# Solution key: does the depletion layer stay planar up to a positive bevel?

**Question.** A one-sided p⁺n diode has a positive bevel: its cross-section shrinks from the p⁺ side towards the n drift region. The bevel makes an angle $a$ with the junction plane. If the depletion layer, of thickness $W$ and total potential drop $V$, remains planar up to the bevel, the mean tangential field on the surface is $(V/W)\sin a$.

(a) Show where planarity enters. (b) Find the condition that it violates. (c) Derive the correction for $a=\pi/4$. (d) Evaluate it for a model of a 4H-SiC diode with $V$ = 10000 V, a bevel of 45° and an assumed $W$ = 0.1 mm.

**Premises kept throughout.** The drift region has uniform donor density $N$ and scalar permittivity $\varepsilon$. It is deeper than the depletion edge everywhere and extends far from the bevel. Depletion is complete and has a sharp edge. The p⁺ side is an equipotential. The bevel carries no charge, and no field leaves through it (the limit of zero outside permittivity).

## (a) Where planarity enters (3 marks)

Let $y$ be the depth below the junction. If the depletion edge meets the bevel at depth $y_s$, the surface path from junction to edge is $L=y_s/\sin a$. The potential drop between its ends is $V$, so

$$\bar E_t=\frac{V}{L}=\frac{V\sin a}{y_s}.$$

Planarity enters at one point: it sets $y_s=W$. Without it, write $y_s=W+\delta$. Then

$$\bar E_t=\frac{V\sin a}{W}\,\frac{1}{1+\delta/W}
=\frac{V\sin a}{W}\left(1-\frac{\delta}{W}+\dots\right).$$

The first correction is therefore the relative change $-\delta/W$. It remains to find $\delta$.

## (b) The violated condition (3 marks)

Let $u$ be the potential of the neutral drift region minus the local potential, and let $k=qN/\varepsilon$. Poisson's equation reads $\nabla^2u=k$. At the junction $u=V$; at the depletion edge $u=0$ and $\nabla u=0$; at the bevel $\partial u/\partial n=0$.

The planar solution is $u=\tfrac12k(W-y)^2$, with $V=\tfrac12kW^2$. Put the origin where junction and bevel meet, with $x$ pointing into the diode. The bevel is then the ray along $(\cos a,\sin a)$, with outward normal $(-\sin a,\cos a)$, and

$$\frac{\partial u}{\partial n}=-k(W-y)\cos a .$$

For $0<a<\pi/2$ this is nonzero at every depth $0\le y<W$. The planar layer thus fails the bevel condition, and its edge must bend.

## (c) The bent edge for $a=\pi/4$ (10 marks)

**Trial solution.** Use the complete elliptic integral with parameter $m$,

$$K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}},$$

cut along $m\ge1$. Let $m$ lie in the upper half-plane and set

$$x+iy=c\,[K(1-m)+iK(m)],\qquad c=\frac{2W}{\pi},$$

$$u_x-iu_y=ik\,[cK(m)-y].$$

**The map.**

- For $m<0$ put $n=1-m$. The continuation formulas $K(n-i0)=[K(1/n)-iK(1-1/n)]/\sqrt n$ and $K(1-n)=K(1-1/n)/\sqrt n$ give $y=0$ and $x=c\int_0^{\pi/2}d\theta/\sqrt{n-\sin^2\theta}$. As $m$ rises from $-\infty$ to 0, $x$ rises from 0 to $\infty$: this is the junction.
- For $0<m<1$ both integrals are real. The curve $x=cK(1-m)$, $y=cK(m)$ runs monotonically from $(\infty,W)$ to $(W,\infty)$.
- Replacing $m$ by $1-\bar m$ exchanges $x$ and $y$. Hence $m>1$ gives the mirror image of the junction in the line $y=x$.

The real $m$ axis therefore traces once the boundary of the depleted region together with its mirror image. Small arcs about $m=0$ and $m=1$ map to distant cross-sections of the two strips. By the argument principle the map is one-to-one, so $K(m)$ is an analytic function of $x+iy$.

**The equation.** The term $ikcK(m)$ is analytic and contributes neither divergence nor curl to $(u_x,u_y)$. The term $-iky$ contributes $u_y=ky$, with divergence $k$ and no curl. Hence $u$ exists and $\nabla^2u=k$.

**The boundary conditions.**

- *Junction, $m<0$:* $K(m)$ is real, so $u_x=0$ and $u$ is constant.
- *Edge, $0<m<1$:* $y=cK(m)$, so $\nabla u=0$; the constant in $u$ is chosen to make $u=0$ there.
- *Bevel, $m=\tfrac12+it$:* write $K(m)=\alpha+i\beta$. Since $1-m=\bar m$, one has $x=y=c(\alpha-\beta)$ and $u_x=u_y=-kc\beta$. The gradient lies along the bevel, so $\partial u/\partial n=0$.
- *Far from the bevel, $m\to0$:* $cK(m)\to W$, so $u_y\to-k(W-y)$. Integration over the depth gives $u=\tfrac12kW^2=V$ on the junction.

For $\operatorname{Im}m>0$ the integrand of $K$ has a positive imaginary part, so $u_x=-kc\operatorname{Im}K(m)<0$ inside. Moving towards larger $x$, $u$ falls to zero at the edge or to the positive planar value far away. Thus $u>0$ throughout the depleted region.

The depletion edge dips deeper as it nears the bevel and approaches the planar depth $W$ far from it. The curves show the boundary of the depleted region opposite the junction for $a=\pi/4$, with the bent and the planar edge, both lengths in units of $W$. Their common rising part is the bevel, which the bent edge meets at the greater depth.

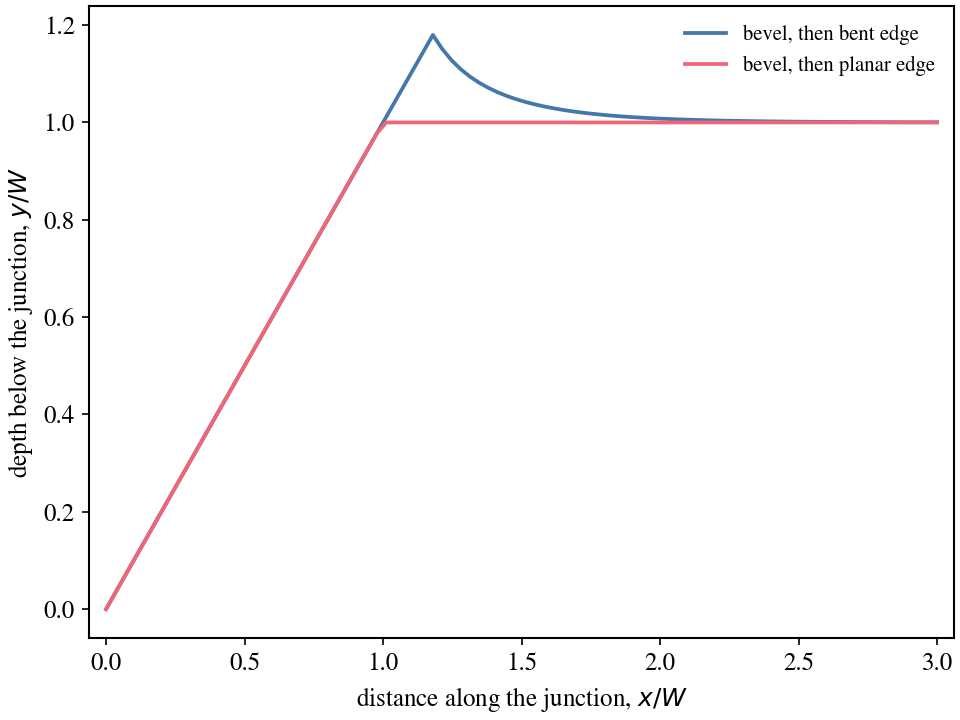

**Result.** The edge meets the bevel at $m=\tfrac12$:

$$y_s=\frac{2W}{\pi}K\!\left(\tfrac12\right)
=\frac{\Gamma(1/4)^2}{2\pi^{3/2}}\,W,
\qquad
\frac{\delta}{W}=\frac{2}{\pi}K\!\left(\tfrac12\right)-1 .$$

The mean tangential field, with the full effect of the bending, is

$$\boxed{\;\bar E_t=\frac{V}{W}\sin\frac{\pi}{4}\;\frac{\pi}{2K(1/2)}\;}$$

**Check by the potential drop.** Along the bevel the tangential field has magnitude $\sqrt2\,kc\beta$, and the path element is $\sqrt2\,c\,|d(\alpha-\beta)|$. The drop from junction to edge must satisfy

$$2kc^2\int_0^\infty\beta\left[-\frac{d(\alpha-\beta)}{dt}\right]dt=\frac{kW^2}{2}=V .$$

Numerical integration gives 0.50000 $kW^2$ for the left-hand side, as required.

## (d) Size in the model diode (4 marks)

The relative shift is $\delta/W$ = 0.180. It depends on neither $V$, $N$ nor $\varepsilon$. The lengths and fields below rest on the assumed $W$.

| Quantity | Planar edge | First correction | Full bending |
|---|---:|---:|---:|
| Edge depth at bevel (mm) | 0.100 | 0.118 | 0.118 |
| Surface path (mm) | 0.141 | 0.167 | 0.167 |
| Mean tangential field (V/cm) | 7.07 × 10⁵ | 5.80 × 10⁵ | 5.99 × 10⁵ |
| Change in field (%) | 0 | −18.0 | −15.3 |

The first-order column uses the derived depth and truncates the field after the term linear in $\delta/W$.

**Conclusion.** Under the stated premises the depletion edge dips deeper into the drift region at the bevel. The surface path becomes longer than $W/\sin a$, and the planar formula overestimates the mean tangential field. The drift region of this model must be deeper than 0.118 mm for the solution to apply.